\section*{Thinning of GeO$_2$ on Ge by vacancy-mediated GeO desorption}

\textbf{Conventions.} The oxide has thickness $x(t)$, with $x(0)=x_0$. The coordinate $z$ runs from the Ge interface ($z=0$) to the free surface ($z=x$). $C(z)$ is the number of oxygen vacancies per volume, and $J$ is their flux per area, positive towards the surface. $\Omega$ is the oxide volume per GeO$_2$ formula unit.

\textbf{Premises.}
\begin{itemize}
\item The film is uniform and the anneal isothermal. The ambient supplies no oxygen, and released GeO does not return.
\item Vacancies are neutral, move by diffusion with constant $D$, and are neither made nor lost inside the film.
\item The interface reaction holds $C(0)=C_v$.
\item At the surface each vacancy releases one GeO molecule, at the rate $kC(x)$ per area; $k$ has the unit of a velocity.
\item Vacancies are dilute, $\Omega C_v\ll1$, and the stationary profile is already present at $t=0$.
\end{itemize}

\subsection*{Problem 1. Oxide lost per GeO molecule}
Find $dx/dt$ for a given vacancy flux $J$.

\textbf{Solution.} At the interface a Ge atom takes two oxygen atoms from the oxide. This makes one new GeO$_2$ unit and leaves two vacancies:
\begin{equation}
\mathrm{Ge}+\mathrm{O_O}+\mathrm{O_O}\rightarrow \mathrm{GeO_2}+\mathrm{V_O}+\mathrm{V_O}.
\end{equation}
At the surface a unit that holds one vacancy has the composition GeO and leaves as a molecule:
\begin{equation}
\mathrm{GeO_2}+\mathrm{V_O}\rightarrow \mathrm{GeO(g)}+\mathrm{O_O}.
\end{equation}
Here the oxygen atom on the right fills the vacancy, so that the unit which leaves is the one short of oxygen. Adding the first reaction to twice the second gives
\begin{equation}
\mathrm{Ge}+\mathrm{GeO_2}\rightarrow \mathrm{GeO(g)}+\mathrm{GeO(g)} .
\end{equation}
Per vacancy, the surface loses one unit and the interface gains half a unit. The net loss is half a unit:
\begin{equation}
\frac{dx}{dt}=\frac{\Omega J}{2}-\Omega J=-\frac{\Omega J}{2}.
\label{eq:balance}
\end{equation}
The oxygen count agrees: each GeO removes one oxygen atom, while each GeO$_2$ unit contains two. The substrate supplies the other half of the germanium, so its loss of atoms per area and time is $J/2$.

\subsection*{Problem 2. Vacancy flux through the film}
Find $J$ at thickness $x$.

\textbf{Solution.} In the stationary state $d^2C/dz^2=0$, so the profile is linear. Diffusion delivers what the surface reaction consumes:
\begin{equation}
J=D\,\frac{C_v-C(x)}{x}=k\,C(x).
\end{equation}
Define the length $\lambda=D/k$. Solving for $C(x)$ gives
\begin{equation}
C(x)=C_v\frac{\lambda}{x+\lambda},\qquad
J=\frac{D\,C_v}{x+\lambda}=\frac{C_v}{x/D+1/k}.
\label{eq:flux}
\end{equation}
The two resistances $x/D$ and $1/k$ are in series. They are equal at $x=\lambda$.

\subsection*{Problem 3. The linear-parabolic law}
Find the relation between thickness and time.

\textbf{Solution.} Insert \eqref{eq:flux} into \eqref{eq:balance}:
\begin{equation}
\frac{dx}{dt}=-\frac{\Omega D C_v}{2(x+\lambda)} .
\label{eq:rate}
\end{equation}
Separate the variables and integrate from $x$ to $x_0$:
\begin{equation}
\int_x^{x_0}2(x'+\lambda)\,dx'=\Omega D C_v t .
\end{equation}
The result is
\begin{equation}
\boxed{\,x_0^2-x^2+2\,\frac{D}{k}(x_0-x)=\Omega D C_v t\,}
\label{eq:law}
\end{equation}
In the quadratic terms the factor one half from the stoichiometry cancels that from the integration. If the oxide regrowth at the interface were left out, the right side would be twice as large.

\subsection*{Problem 4. Explicit thickness, limits and removal time}
Solve \eqref{eq:law} for $x$, find its two limits, and find the time at which the oxide is gone.

\textbf{Solution.} Adding $\lambda^2$ completes the square. The root with $x\ge0$ is
\begin{equation}
x(t)=\sqrt{(x_0+\lambda)^2-\Omega D C_v t}\;-\lambda .
\label{eq:explicit}
\end{equation}
For $k\to\infty$ at fixed $D$, diffusion controls the loss:
\begin{equation}
x_0^2-x^2=\Omega D C_v t .
\end{equation}
For $D\to\infty$ at fixed $k$, divide \eqref{eq:law} by $2\lambda$. The surface reaction controls the loss:
\begin{equation}
x_0-x=\frac{\Omega k C_v t}{2} .
\end{equation}
By \eqref{eq:rate} the thinning speeds up as the film thins, because the diffusion path shortens. The speed stays finite: for $x\to0$ it tends to $\Omega kC_v/2$. Setting $x=0$ in \eqref{eq:law} gives the removal time
\begin{equation}
t_{\rm end}=\frac{x_0(x_0+2\lambda)}{\Omega D C_v}.
\label{eq:tend}
\end{equation}

\subsection*{Problem 5. Consistency of the stationary profile}
The profile changes while the film thins. Show that the resulting corrections to the flux are controlled by $\Omega C_v$.

\textbf{Solution.} The number of vacancies stored per area is
\begin{equation}
M=\frac{x}{2}\bigl[C_v+C(x)\bigr]
=\frac{C_v}{2}\left[(x+\lambda)-\frac{\lambda^2}{x+\lambda}\right].
\end{equation}
Its derivative is
\begin{equation}
\frac{dM}{dx}=\frac{C_v}{2}\left[1+\frac{\lambda^2}{(x+\lambda)^2}\right]\le C_v .
\end{equation}
With \eqref{eq:balance}, the rate at which the store empties, relative to the flux, is
\begin{equation}
\frac{|dM/dt|}{J}=\frac{\Omega}{2}\frac{dM}{dx}\le\frac{\Omega C_v}{2}.
\end{equation}
The boundaries also move against the oxide lattice, the interface with speed $\Omega J/2$, the surface with speed $\Omega J$. They sweep over $\Omega JC_v/2$ and $\Omega JC(x)$ vacancies per area and time. Neither exceeds $\Omega C_vJ$. Each of these terms is therefore at most a fraction $\Omega C_v$ of $J$, which the dilute premise makes small.

\subsection*{Problem 6. Two interfaces with different vacancy supply}
Films $a$ and $b$ share $x_0$, $D$, $k$ and $\Omega$, but $C_a>C_b$. Both are annealed for the same time $t$, and oxide remains on both. Relate the thickness losses $L_i=x_0-x_i$ to the supply ratio $r=C_a/C_b$.

\textbf{Solution.} Factor the left side of \eqref{eq:law}:
\begin{equation}
L_i\,(x_0+x_i+2\lambda)=\Omega D C_i t .
\label{eq:factor}
\end{equation}
Dividing the relation for $a$ by that for $b$ gives
\begin{equation}
r=\frac{L_a}{L_b}\;\frac{x_0+x_a+2\lambda}{x_0+x_b+2\lambda}.
\label{eq:ratio}
\end{equation}
Since $x_a<x_b$, the second factor is below 1. The ratio of losses thus exceeds the ratio of supplies: the better supplied film is thinner and so has the shorter diffusion path.

The second factor grows with $\lambda$, since its derivative is $2(x_b-x_a)/(x_0+x_b+2\lambda)^2>0$. Letting $\lambda$ run from zero to infinity brackets $r$ without knowledge of $D$ or $k$:
\begin{equation}
\frac{x_0^2-x_a^2}{x_0^2-x_b^2}<r<\frac{x_0-x_a}{x_0-x_b}.
\label{eq:bracket}
\end{equation}

A second anneal time on one film fixes $\lambda$. Let that film have thickness $x_1$ at $t_1$ and $x_2$ at $t_2>t_1$, with losses $L_1$ and $L_2$. Equating $\Omega DC_v$ from \eqref{eq:law} at both times gives
\begin{equation}
\lambda=\frac{t_2(x_0^2-x_1^2)-t_1(x_0^2-x_2^2)}{2\,(t_1L_2-t_2L_1)} .
\label{eq:A}
\end{equation}
The denominator is positive, because by \eqref{eq:factor} the mean rate $L/t$ rises as $x$ falls.

\subsection*{Problem 7. GeO$_2$ on Ge(111) and Ge(100)}
Model both orientations by the same oxide on interfaces with different $C_v$. Each film starts at $x_0=$ 20 nm and is annealed for 900 s. The assumed oxide parameters are $\Omega=$ 0.05 nm$^3$, $D=$ 1000 nm$^2$/s and $k=$ 200 nm/s. The assumed supplies are $C_v=$ 10¹⁹ cm$^{-3}$ for (100) and 4 × 10¹⁸ cm$^{-3}$ for (111). That (100) has the larger supply is part of the assumption. Find the remaining oxide, the removal times and the germanium consumed, and recover the supply ratio from the thicknesses.

\textbf{Solution.} The crossover length is $\lambda=D/k=$ 5 nm. The larger of the two values of $\Omega C_v$ is 5.00 × 10⁻⁴, so the dilute premise is met. Equations \eqref{eq:explicit}, \eqref{eq:rate} and \eqref{eq:tend} give the table. The germanium taken from the substrate is $(x_0-x)/\Omega$ atoms per area, one per GeO$_2$ unit lost.

\begin{center}
\begin{tabular}{lcc}
\hline
Model interface & (100) & (111)\\
\hline
Remaining oxide (nm) & 8.23 & 16.1\\
Oxide lost (nm) & 11.8 & 3.90\\
Thinning speed at start (nm/s) & 0.0100 & 0.00400\\
Thinning speed at end of anneal (nm/s) & 0.0189 & 0.00474\\
Removal time (s) & 1200 & 3000\\
Ge atoms consumed (cm$^{-2}$) & 2.35 × 10¹⁶ & 7.81 × 10¹⁵\\
\hline
\end{tabular}
\end{center}

The supply ratio is $r=$ 2.50. The removal times, and the times to reach any common thickness, stand in this same ratio, because \eqref{eq:law} contains $C_v$ and $t$ as a product. The losses after equal time stand in the larger ratio 3.01.

Remaining oxide thickness $x$ is plotted against anneal time $t$ for the two model interfaces, with $x_0=$ 20 nm, $\Omega=$ 0.05 nm$^3$, $D=$ 1000 nm$^2$/s, $k=$ 200 nm/s and the two assumed supplies $C_v$ held fixed. Both curves steepen as the oxide thins, and the gap between them widens up to the end of the anneal at 900 s, marked by the vertical line.

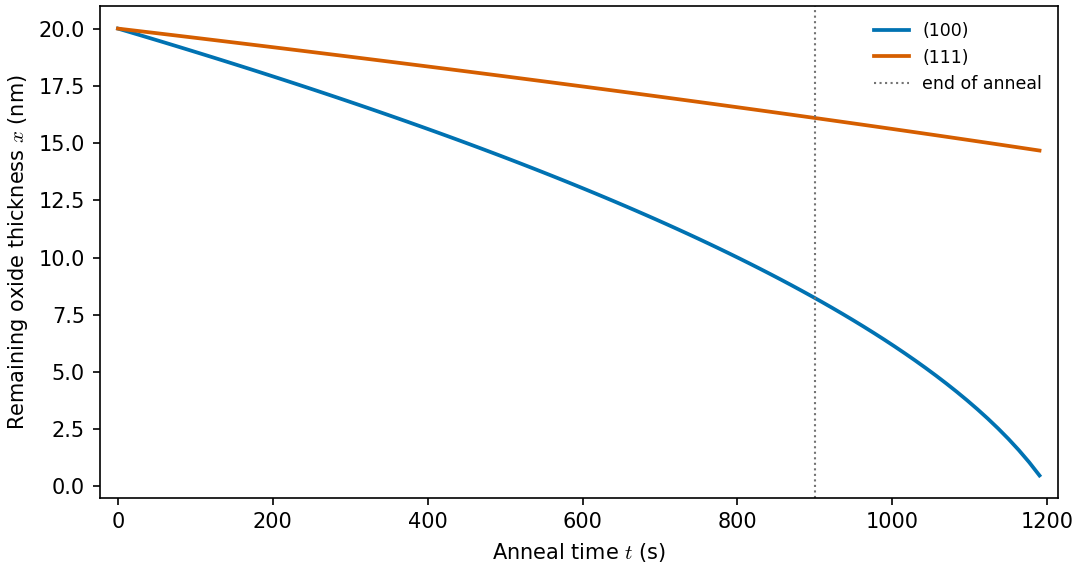

Now treat the thicknesses as data. The bracket \eqref{eq:bracket} gives
\begin{center}
2.36 $<r<$ 3.01.
\end{center}
To narrow it, take the (100) film at half the anneal time, 450 s, where \eqref{eq:explicit} gives 15 nm. With this thickness and the final one, both unrounded, \eqref{eq:A} returns $\lambda=$ 5 nm, and \eqref{eq:ratio} then returns $r=$ 2.50. Three thicknesses after annealing, together with $x_0$ and the times, thus give $\lambda$ and, for films with the same $D$, $k$ and $\Omega$, the supply ratio. The absolute $C_v$ enters \eqref{eq:law} only in the product $\Omega DC_v$.